# Thermal expansion and the product $\rho_0\lambda$

The free-electron product of bulk resistivity $\rho_0$ and mean free path $\lambda$ is

$$
K\equiv\rho_0\lambda=\frac{(3\pi^2)^{1/3}\hbar}{e^2n^{2/3}} .
$$

Here $n$ is the number of conduction electrons per volume, $e>0$ is the elementary charge, and SI units are used. The relaxation time is absent from this expression. Temperature is absent too if $n$ is a fixed number. This section drops that one assumption: the metal is allowed to expand when it is heated, while its number of conduction electrons stays the same.

## Where the density enters

Let the band energy $\varepsilon(k)$ depend on the magnitude of the wave vector alone and increase with it. The speed is then $v=\hbar^{-1}d\varepsilon/dk$. In a field $E$ along $x$, the linearized Boltzmann equation in the relaxation-time form gives the change of occupation

$$
\delta f=eE\tau v_x\frac{\partial f_0}{\partial\varepsilon},
$$

where $f_0$ is the Fermi function. Multiplying by the charge $-e$ and the velocity $v_x$, and summing over both spins, gives the conductivity

$$
\sigma=\frac{e^2}{4\pi^3}\int d^3k\,\tau v_x^2\left(-\frac{\partial f_0}{\partial\varepsilon}\right).
$$

Now let $\lambda=v\tau$ have the same value for all states that contribute. The angular average replaces $v_x^2$ by $v^2/3$, and $\hbar v\,dk=d\varepsilon$ turns the radial integral into an energy integral:

$$
\sigma=\frac{e^2\lambda}{3\pi^2\hbar}\int k^2\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d\varepsilon .
$$

For a sharp Fermi step, the integral equals $k_F^2$. Since $\rho_0=1/\sigma$,

$$
K=\frac{3\pi^2\hbar}{e^2k_F^2}.
$$

Up to this point the density has not been used. The product is fixed by the area of the Fermi sphere. The relaxation time has cancelled, and so has any effective mass.

The density enters in the last step. A sphere of radius $k_F$, with two spin states per wave vector, holds

$$
n=\frac{k_F^3}{3\pi^2}
$$

electrons per volume. Substitution of $k_F=(3\pi^2n)^{1/3}$ gives the formula at the head of the section.

If $N$ conduction electrons occupy a body of volume $V$, then $n=N/V$ and

$$
K=\frac{(3\pi^2)^{1/3}\hbar}{e^2}\left(\frac{V}{N}\right)^{2/3}.
$$

For copper with one conduction electron per atom, $N$ is the number of atoms. Heating at fixed $N$ changes $V$, so the formula still holds but its right-hand side acquires a temperature dependence. The statement that survives is that $K$ depends on temperature through the density, as long as the Fermi step is treated as sharp.

## The first correction for a free body

Let $T_r$ be a reference temperature, and let the subscript $r$ mark quantities at that temperature. Write $\Delta T=T-T_r$. A cubic crystal free of stress expands equally in all directions. With a constant linear expansion coefficient $\alpha$, referred to the length at $T_r$, each length is multiplied by $1+\alpha\Delta T$. Hence

$$
n(T)=\frac{n_r}{(1+\alpha\Delta T)^3}.
$$

Because $K$ is proportional to $n^{-2/3}$,

$$
\frac{K(T)}{K_r}=(1+\alpha\Delta T)^2
=1+2\alpha\Delta T+(\alpha\Delta T)^2 .
$$

The first correction is therefore

$$
\boxed{\frac{\Delta K}{K_r}=2\alpha\Delta T}
$$

with $\Delta K=K(T)-K_r$. The factor 2 has a direct geometrical meaning. The volume grows by three powers of the length scale, the Fermi wave vector shrinks by one power, and $K$ varies as $k_F^{-2}$.

The fractional correction contains neither $n_r$ nor the relaxation time. It can be evaluated for copper from the expansion coefficient, without a value for the electron density.

## Size in copper

The compiled linear expansion coefficient of copper at 293 K is 16.5 ppm/K (Kaye and Laby Online). The temperature coefficient of $K$ is twice this value, 33 ppm/K.

Consider heating from 293 K to 393 K, with $\alpha$ held at its value at the lower temperature. The first correction is

$$
2\alpha\Delta T=
$$

0.3300 %. The complete square gives 0.3303 %. Their difference is $(\alpha\Delta T)^2$, or 2.72 ppm of $K_r$.

An absolute value of $K$ does require a density. For a model of copper with one conduction electron per atom, take an assumed density $n_r=$ 8.5 × 10²⁸ m$^{-3}$ at 293 K. The model then gives

- $K_r=$ 6.5743 × 10⁻¹⁶ Ω m² at 293 K;
- $K(T)=$ 6.5960 × 10⁻¹⁶ Ω m² at 393 K.

The two absolute values rest on the assumed density, but their ratio does not.

The same relation tells how far the metal must be heated before $K$ has risen by a chosen fraction $g$. Solving $(1+\alpha\Delta T)^2=1+g$ gives

$$
\Delta T=\frac{\sqrt{1+g}-1}{\alpha}.
$$

For $g=$ 1 %, the required rise is 302 K, again with constant $\alpha$.

The correction also appears when $K$ is used to find a mean free path from a resistivity. At temperature $T$ the correct quotient is $\lambda(T)=K(T)/\rho_0(T)$. If $K_r$ is used in place of $K(T)$, the inferred length is

$$
\lambda_{\rm inferred}=\frac{K_r}{\rho_0(T)}
=\frac{\lambda(T)}{(1+\alpha\Delta T)^2}.
$$

In the copper example it is too short by 0.329 %. This error is independent of how strongly $\rho_0$ itself varies with temperature.

## Why the sharp step can be kept here

Heating also broadens the Fermi step. To decide whether expansion is the leading thermal correction, the broadening has to be calculated at fixed density. For this comparison let the band be $\varepsilon=\hbar^2k^2/(2m_e)$, with the free-electron mass $m_e$, and let $\lambda$ be independent of energy.

The conductivity integral now contains

$$
\int_0^\infty\varepsilon\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d\varepsilon
=k_BT\ln\left(1+e^{\mu/k_BT}\right),
$$

where $\mu$ is the chemical potential. For $\mu\gg k_BT$, the right-hand side is $\mu$ apart from a term of order $k_BT\,e^{-\mu/k_BT}$. In the expression for $K$, the Fermi energy $\varepsilon_F$ is thus replaced by $\mu$, so broadening multiplies $K$ by $\varepsilon_F/\mu$.

The chemical potential follows from the fixed density. The Sommerfeld expansion of the electron count gives

$$
\frac23\varepsilon_F^{3/2}
=\frac23\mu^{3/2}\left[1+\frac{\pi^2}{8}
\left(\frac{k_BT}{\mu}\right)^2+\cdots\right],
$$

and therefore

$$
\mu=\varepsilon_F\left[1-\frac{\pi^2}{12}
\left(\frac{k_BT}{\varepsilon_F}\right)^2+\cdots\right].
$$

The fractional increase of $K$ due to broadening is

$$
\left(\frac{\Delta K}{K}\right)_{\rm step}
=\frac{\pi^2}{12}\left(\frac{k_BT}{\varepsilon_F}\right)^2
$$

to leading order. The assumed density $n_r$ gives a model Fermi energy of 7.05 eV. At 393 K the broadening term, counted from a perfectly sharp step, is 19.0 ppm. This is less than one hundredth of the expansion correction for the heating considered above. In this model, expansion is the leading thermal correction over that interval.

## A film held by its substrate

A copper film bonded to a substrate cannot expand freely in its plane. The general relation $K\propto V^{2/3}$ still applies if the Fermi surface remains spherical, but the volume change must be found from elasticity.

Take a single-crystal film whose normal $z$ lies along a cube axis. The substrate imposes an expansion coefficient $\alpha_s$ in both in-plane directions. The film responds elastically, its upper surface is free of normal stress, and its strains are measured from the film at $T_r$. The thickness is small beside the lateral dimensions, so edge effects are omitted.

The total in-plane strain is $\alpha_s\Delta T$. Stress-free expansion would have supplied $\alpha\Delta T$, so the elastic part is

$$
\epsilon_p=(\alpha_s-\alpha)\Delta T .
$$

With elastic constants $C_{11}$ and $C_{12}$, zero normal stress requires

$$
C_{11}\epsilon_z+2C_{12}\epsilon_p=0,
$$

where $\epsilon_z$ is the elastic strain along the normal. Adding the stress-free expansion gives the total thickness strain $\alpha_z\Delta T$, with

$$
\alpha_z=\alpha+2\frac{C_{12}}{C_{11}}(\alpha-\alpha_s).
$$

To first order, the volume strain is $(2\alpha_s+\alpha_z)\Delta T$. Two thirds of it is the fractional change of $K$:

$$
\frac{1}{K_r}\frac{dK}{dT}
=2\alpha_s+\frac23\left(1+2\frac{C_{12}}{C_{11}}\right)(\alpha-\alpha_s).
$$

For $\alpha_s=\alpha$ this returns the free-body coefficient $2\alpha$.

The compiled room-temperature elastic constants of copper are $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (listed by Blaschke). They are used here at 293 K. With an assumed substrate coefficient $\alpha_s=$ 3 ppm/K, the coefficient of $K$ is 28.0 ppm/K. It is smaller than the free-body value because the substrate reduces the volume expansion. For the same temperature rise of 100 K, the first correction is 0.280 %.

## What reaches the film resistance

The product $K$ sets the leading surface contribution to the resistivity of a film. Let the film have thickness $d$, and let each surface reflect a fraction $p$ of the electrons specularly. The Fuchs–Sondheimer law is

$$
\frac{\rho_0}{\rho}=1-\frac{3\lambda(1-p)}{2d}
\int_1^\infty\left(\frac1{t^3}-\frac1{t^5}\right)
\frac{1-e^{-td/\lambda}}{1-pe^{-td/\lambda}}\,dt .
$$

For $d\gg\lambda$ the exponentials can be dropped at first order in $\lambda/d$. The remaining integral is $1/4$, and inversion gives

$$
\rho=\rho_0+\frac38(1-p)\frac{K}{d}.
$$

Division by $d$ converts resistivity to sheet resistance. The surface part is therefore

$$
R_s=\frac38(1-p)\frac{K}{d^2}.
$$

Let $p$ be independent of temperature. A fractional change of $R_s$ is then the fractional change of $K$ minus twice that of $d$.

For a free film the two terms are $2\alpha\Delta T$ and $2\alpha\Delta T$, and they cancel. The cancellation holds for any uniform scaling of the film, as the form

$$
\frac{K}{d^2}=\frac{3\pi^2\hbar}{e^2(k_Fd)^2}
$$

shows: $k_F$ decreases by the same factor by which $d$ increases. The rise in $K$ is real, but it leaves this contribution to the sheet resistance unchanged.

For the film held by its substrate, the cancellation is incomplete. Combining the coefficients derived above gives

$$
\frac{1}{R_{s,r}}\frac{dR_s}{dT}
=-\frac43\left(1+2\frac{C_{12}}{C_{11}}\right)(\alpha-\alpha_s).
$$

The sign is negative when copper expands more than the substrate. The thickness then grows by a larger fraction than the in-plane lengths, and the factor $d^{-2}$ outweighs the increase in $K$.

The plot below shows the temperature coefficients of $K$ and $R_s$ for the held film against $\alpha_s$, with $\alpha=$ 16.5 ppm/K, $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa held fixed. The coefficient of $K$ stays positive and rises slowly, while that of $R_s$ rises steeply and changes sign at $\alpha_s=\alpha$, where the film expands like a free body.

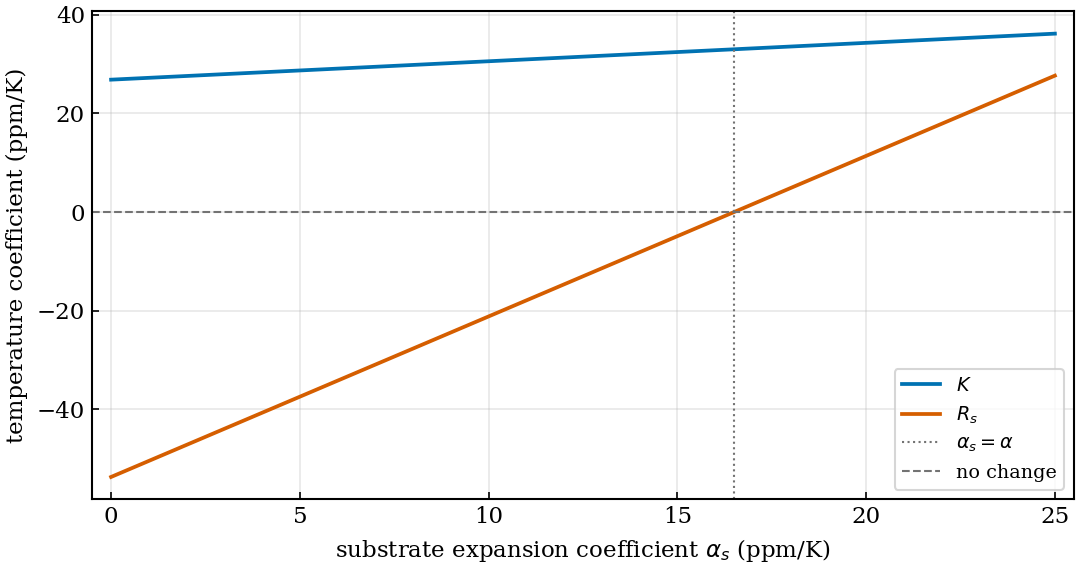

| Copper film | Coefficient of $K$ (ppm/K) | Coefficient of $R_s$ (ppm/K) |
|---|---:|---:|
| Free expansion | 33 | 0 |
| Held in plane, assumed $\alpha_s$ | 28.0 | −43.9 |

These coefficients describe the surface part alone. The bulk part $\rho_0/d$ also contains the temperature dependence of the scattering rate, which does not cancel there.

The calculation separates two uses of $K$. As a property of freely expanding copper, the product rises by $2\alpha$ per kelvin. In the surface sheet resistance, that rise must be combined with the change in thickness. Correcting $K$ while leaving $d$ at its reference value would give a free film a spurious temperature coefficient of $2\alpha$.